# Why an alignment mark fades when resist fills it

**Student:** My template mark diffracts well while its trenches are empty. Liquid resist fills them, and the first order fades. Nothing absorbs the light, so where does the signal go?

**Lecturer:** Into the zeroth order. Take a transmission phase grating with lines and spaces of equal width, depth $d$, template index $n_t$ and liquid index $n_l$. With $\Delta n=n_t-n_l$ and vacuum wavelength $\lambda$, each of the two first orders carries the fraction

$$\eta_1=\frac{4}{\pi^2}\,\sin^2\!\left(\frac{\pi\,\Delta n\,d}{\lambda}\right)$$

of the transmitted power. As $\Delta n\to0$ this vanishes as $\Delta n^2$.

**Student:** I'll believe it after two derivations that don't lean on each other.

**Lecturer:** Then we fix the conventions first. A plane wave falls on the mark at normal incidence, with time factor $e^{-i\omega t}$, so forward travel along $z$ reads $e^{+ikz}$. The period is $\Lambda$, and $K=2\pi/\Lambda$. Behind the mark the field is a sum of orders $c_m e^{imKx}$. I normalise the transmitted field to unit mean square and define $\eta_m=|c_m|^2$. This is the power fraction when the obliquity factors $\cos\theta_m$ are set to one.

## First route: slide the exit field over itself

**Lecturer:** Suppose each column of the mark delays the light according to its own index. Apart from a common phase, the exit field is $t(x)=e^{i\varphi}$ behind a line and $t(x)=1$ behind a space, with

$$\varphi=\frac{2\pi\,\Delta n\,d}{\lambda}.$$

**Student:** And now you compute the Fourier amplitude $c_1$.

**Lecturer:** No, I go straight to the powers. Shift the field by $s$ and average its overlap with the unshifted field:

$$C(s)=\frac1\Lambda\int_0^\Lambda t^*(x)\,t(x+s)\,dx .$$

Insert $t=\sum_m c_m e^{imKx}$. The average over a period removes every product of two different orders, which leaves

$$C(s)=\sum_m \eta_m\,e^{imKs}.$$

The efficiencies are therefore the Fourier coefficients of the overlap.

**Student:** You still need $C(s)$.

**Lecturer:** It follows by counting. Let $0\le s\le\Lambda/2$. The points $x$ and $x+s$ lie in the same kind of region for a fraction $1-2s/\Lambda$ of the period, and each such point contributes 1. For a fraction $s/\Lambda$ the shift leads from space to line and contributes $e^{i\varphi}$. For another fraction $s/\Lambda$ it leads from line to space and contributes $e^{-i\varphi}$. Together,

$$C(s)=1-\frac{2s}{\Lambda}+\frac{2s}{\Lambda}\cos\varphi
=1-\frac{4s}{\Lambda}\sin^2\frac{\varphi}{2}.$$

**Student:** What about negative shifts?

**Lecturer:** The definition gives $C(-s)=C^*(s)$, and $C$ is real, so it is even. Hence

$$\eta_1=\frac2\Lambda\int_0^{\Lambda/2}\left(1-\frac{4s}{\Lambda}\sin^2\frac{\varphi}{2}\right)\cos(Ks)\,ds .$$

The constant term integrates to zero. For the other term, integration by parts gives

$$\int_0^{\Lambda/2}s\cos(Ks)\,ds=\left[\frac{s\sin Ks}{K}+\frac{\cos Ks}{K^2}\right]_0^{\Lambda/2}=-\frac{2}{K^2}=-\frac{\Lambda^2}{2\pi^2}.$$

So

$$\eta_1=\frac{2}{\Lambda}\cdot\frac{4}{\Lambda}\cdot\frac{\Lambda^2}{2\pi^2}\,\sin^2\frac{\varphi}{2}
=\frac{4}{\pi^2}\sin^2\frac{\varphi}{2},$$

and $\varphi/2=\pi\,\Delta n\,d/\lambda$ gives the result.

**Student:** You said the lost light goes to the zeroth order. Show me.

**Lecturer:** The mean of $C$ over a period is $\eta_0$. On $0\le s\le\Lambda/2$ the mean of $s$ is $\Lambda/4$, so $\eta_0=1-\sin^2(\varphi/2)=\cos^2(\varphi/2)$. As $\varphi\to0$ this tends to one.

## Second route: let the orders exchange light inside the mark

**Student:** You assumed the exit phase. I want to see the wave go through the grooves.

**Lecturer:** Take the electric field along the lines. Inside the mark it obeys

$$\partial_z^2E+\partial_x^2E+k_0^2n^2(x)E=0,\qquad k_0=\frac{2\pi}{\lambda}.$$

Write $n(x)=\bar n+\tfrac12\Delta n\,\sigma(x)$, where $\bar n$ is the mean of the two indices, $\sigma=+1$ in a line and $\sigma=-1$ in a space. With $E=A(x,z)\,e^{ik_0\bar nz}$ the equation becomes

$$\partial_z^2A+2ik_0\bar n\,\partial_zA+\partial_x^2A+k_0^2\left(\bar n\,\Delta n\,\sigma+\tfrac14\Delta n^2\right)A=0 .$$

I drop $\partial_z^2A$ and the term in $\Delta n^2$ as a pair. That leaves the forward equation

$$\partial_zA=\frac{i}{2k_0\bar n}\,\partial_x^2A+i\kappa\,\sigma A,\qquad \kappa=\frac{\pi\,\Delta n}{\lambda}.$$

**Student:** You can't drop $\Delta n^2$ when the answer is proportional to $\Delta n^2$!

**Lecturer:** The efficiency is a squared amplitude, and that amplitude is of first order in $\Delta n$. The pair also cancels in the thin limit. Without the transverse derivative, $\partial_zA=i\kappa\sigma A$, so $\partial_z^2A=-\kappa^2\sigma^2A=-\kappa^2A$. Since $\kappa^2=\tfrac14k_0^2\Delta n^2$, the two dropped terms add to zero.

**Student:** And the transverse derivative?

**Lecturer:** For order $m$ it produces a phase slip $m^2q$ over the depth, with

$$q=\frac{K^2d}{2k_0\bar n}=\frac{\pi\lambda d}{\bar n\Lambda^2}.$$

The thin-grating premise sets these slips to zero. I'll put them back later as a test. Now expand $A=\sum_m a_m(z)e^{imKx}$ and $\sigma=\sum_m\sigma_me^{imKx}$:

$$\frac{da_m}{dz}=i\kappa\sum_l\sigma_{m-l}\,a_l,\qquad a_m(0)=\delta_{m0}.$$

**Student:** That is infinitely many coupled equations.

**Lecturer:** Two functions suffice. Try $a_m=u(z)\,\delta_{m0}+v(z)\,\sigma_m$. The sum turns $\delta_{m0}$ into $\sigma_m$. It turns $\sigma_m$ into the coefficients of $\sigma^2$, and $\sigma^2=1$ has the coefficients $\delta_{m0}$. The system closes:

$$u'=i\kappa v,\qquad v'=i\kappa u,\qquad u(0)=1,\quad v(0)=0,$$

with solution $u=\cos\kappa z$ and $v=i\sin\kappa z$. Multiplication by $\sigma$ preserves the mean square of a field, so the coupling is a bounded linear operator and this solution is unique.

**Student:** So light swings between the incident order and the square-wave pattern. How much of that pattern is first order?

**Lecturer:** Read it from the edges. Put $x=0$ at the centre of a line. Then $\sigma$ jumps by $+2$ at $-\Lambda/4$ and by $-2$ at $+\Lambda/4$. The coefficients of its derivative are

$$imK\sigma_m=\frac{2}{\Lambda}\left(e^{im\pi/2}-e^{-im\pi/2}\right)=\frac{4i}{\Lambda}\sin\frac{m\pi}{2},$$

so for $m\neq0$

$$\sigma_m=\frac{2}{\pi m}\sin\frac{m\pi}{2},\qquad \sigma_1=\frac2\pi .$$

Equal widths give $\sigma_0=0$. At the exit $a_1(d)=i\sigma_1\sin\kappa d$, hence

$$\eta_1=|a_1(d)|^2=\frac4{\pi^2}\sin^2\!\left(\frac{\pi\,\Delta n\,d}{\lambda}\right).$$

**Student:** Does the power balance?

**Lecturer:** The zeroth order holds $\cos^2\kappa d$. The others hold $\sin^2\kappa d\,\sum_m\sigma_m^2$, and that sum is the mean of $\sigma^2$, which is one. The total is one.

## Numbers for a filled mark

**Student:** Put in a mark like mine.

**Lecturer:** Take a model of a silica mark in acrylate liquid: depth 300 nm, wavelength 532 nm, assumed template index 1.46 and assumed liquid index 1.50. For the empty trench I assume index 1.

| Trench filling | $\Delta n$ | $\eta_1$ |
|---|---|---|
| empty | 0.46 | 0.215 |
| liquid | −0.040 | 0.00203 |

Filling leaves a fraction 0.00947 of the empty-trench efficiency in this model.

**Student:** The index difference is negative now. Doesn't that matter?

**Lecturer:** It reverses the sign of the first-order amplitude. The efficiency contains its square, so it stays the same.

**Student:** And the quadratic law?

**Lecturer:** Since $\sin y/y\to1$ as $y\to0$,

$$\eta_1\to4\left(\frac{\Delta n\,d}{\lambda}\right)^2 .$$

For the filled mark this leading form gives 0.002035, against 0.002032 from the full formula. Halve $\Delta n$ at fixed depth, and the full formula leaves a fraction 0.250 of the signal.

Both curves drop to zero where the filling matches the template index of 1.46, and the liquid lies close to that point. They show $\eta_1$ from the full formula and from the leading form against the index of the trench filling, at a depth of 300 nm and a wavelength of 532 nm. Towards the empty trench, at the left edge, the leading form rises above the full formula.

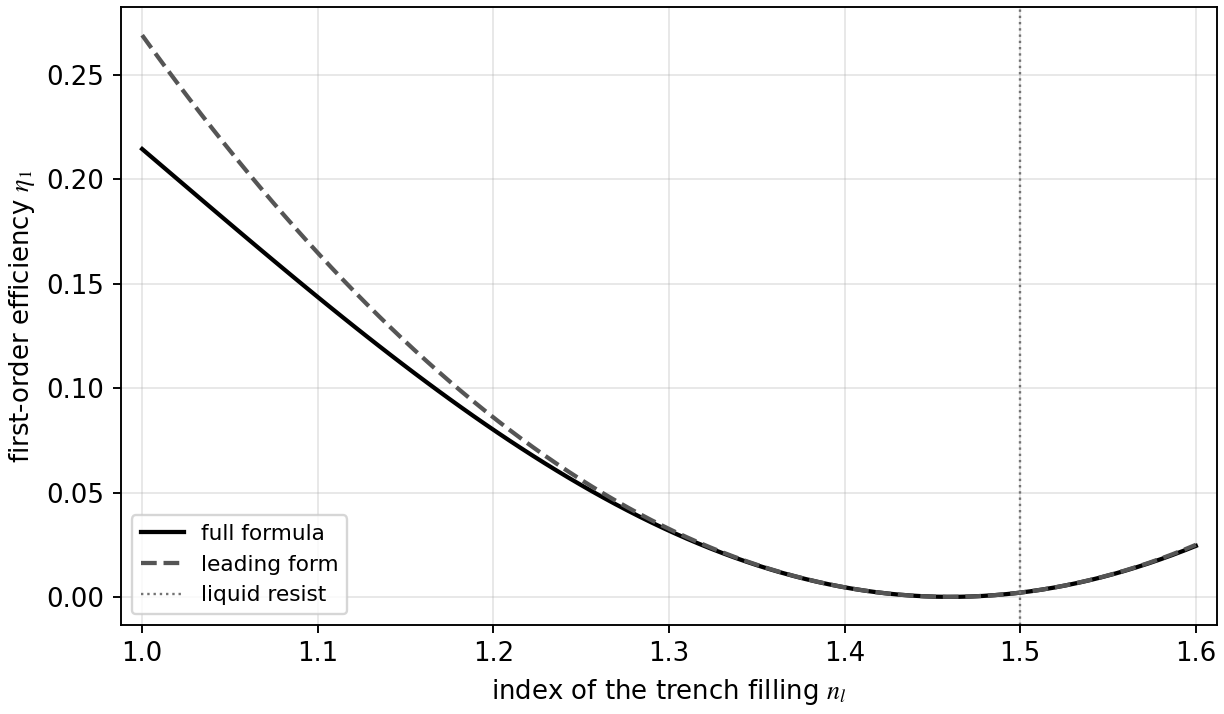

**Student:** Then I'll etch deeper.

**Lecturer:** The formula contains depth and index difference through their product alone. To regain the empty-trench efficiency, the filled mark would need a depth of 3450 nm. The slip $q$ grows in proportion to $d$, so the thin-grating premise must be checked again at that depth.

**Student:** Check it at the present depth first.

**Lecturer:** Assume a period of 8000 nm, which gives $q=$ 0.00529. Solve the forward equation with all slips kept, for the orders from $-10$ to $10$. The first-order efficiency is then 0.002032. It differs from the thin-grating value by a relative amount of 2 × 10⁻⁷, which includes the effect of cutting off the higher orders.

## What each route assumes

**Student:** So what did I have to accept?

**Lecturer:** For both routes: normal incidence, many equal periods, vertical walls, equal widths, no absorption, no reflection at the index steps, and obliquity factors set to one.

- **The first route** also assumes the exit field: each column imprints its own phase and leaves the magnitude unchanged. It then needs the periodicity and the count of overlaps. It uses no wave equation inside the mark.
- **The second route** assumes an electric field along the lines, forward travel and zero phase slip between orders. It obtains the exchange of light from the wave equation. It uses neither the assumed exit field nor the overlap.

**Student:** Then they aren't independent in every respect. Zero slip is your column rule in disguise.

**Lecturer:** Yes. With zero slip, $\partial_zA=i\kappa\sigma A$ acts at each $x$ separately, and its solution $e^{i\kappa\sigma d}$ gives lines and spaces the phase difference $2\kappa d=\varphi$. The derivations are independent as methods, and they describe the same thin-grating limit. Their agreement confirms the factor $4/\pi^2$ and the argument of the sine. The calculation with the slips kept tests the limit itself for the model mark.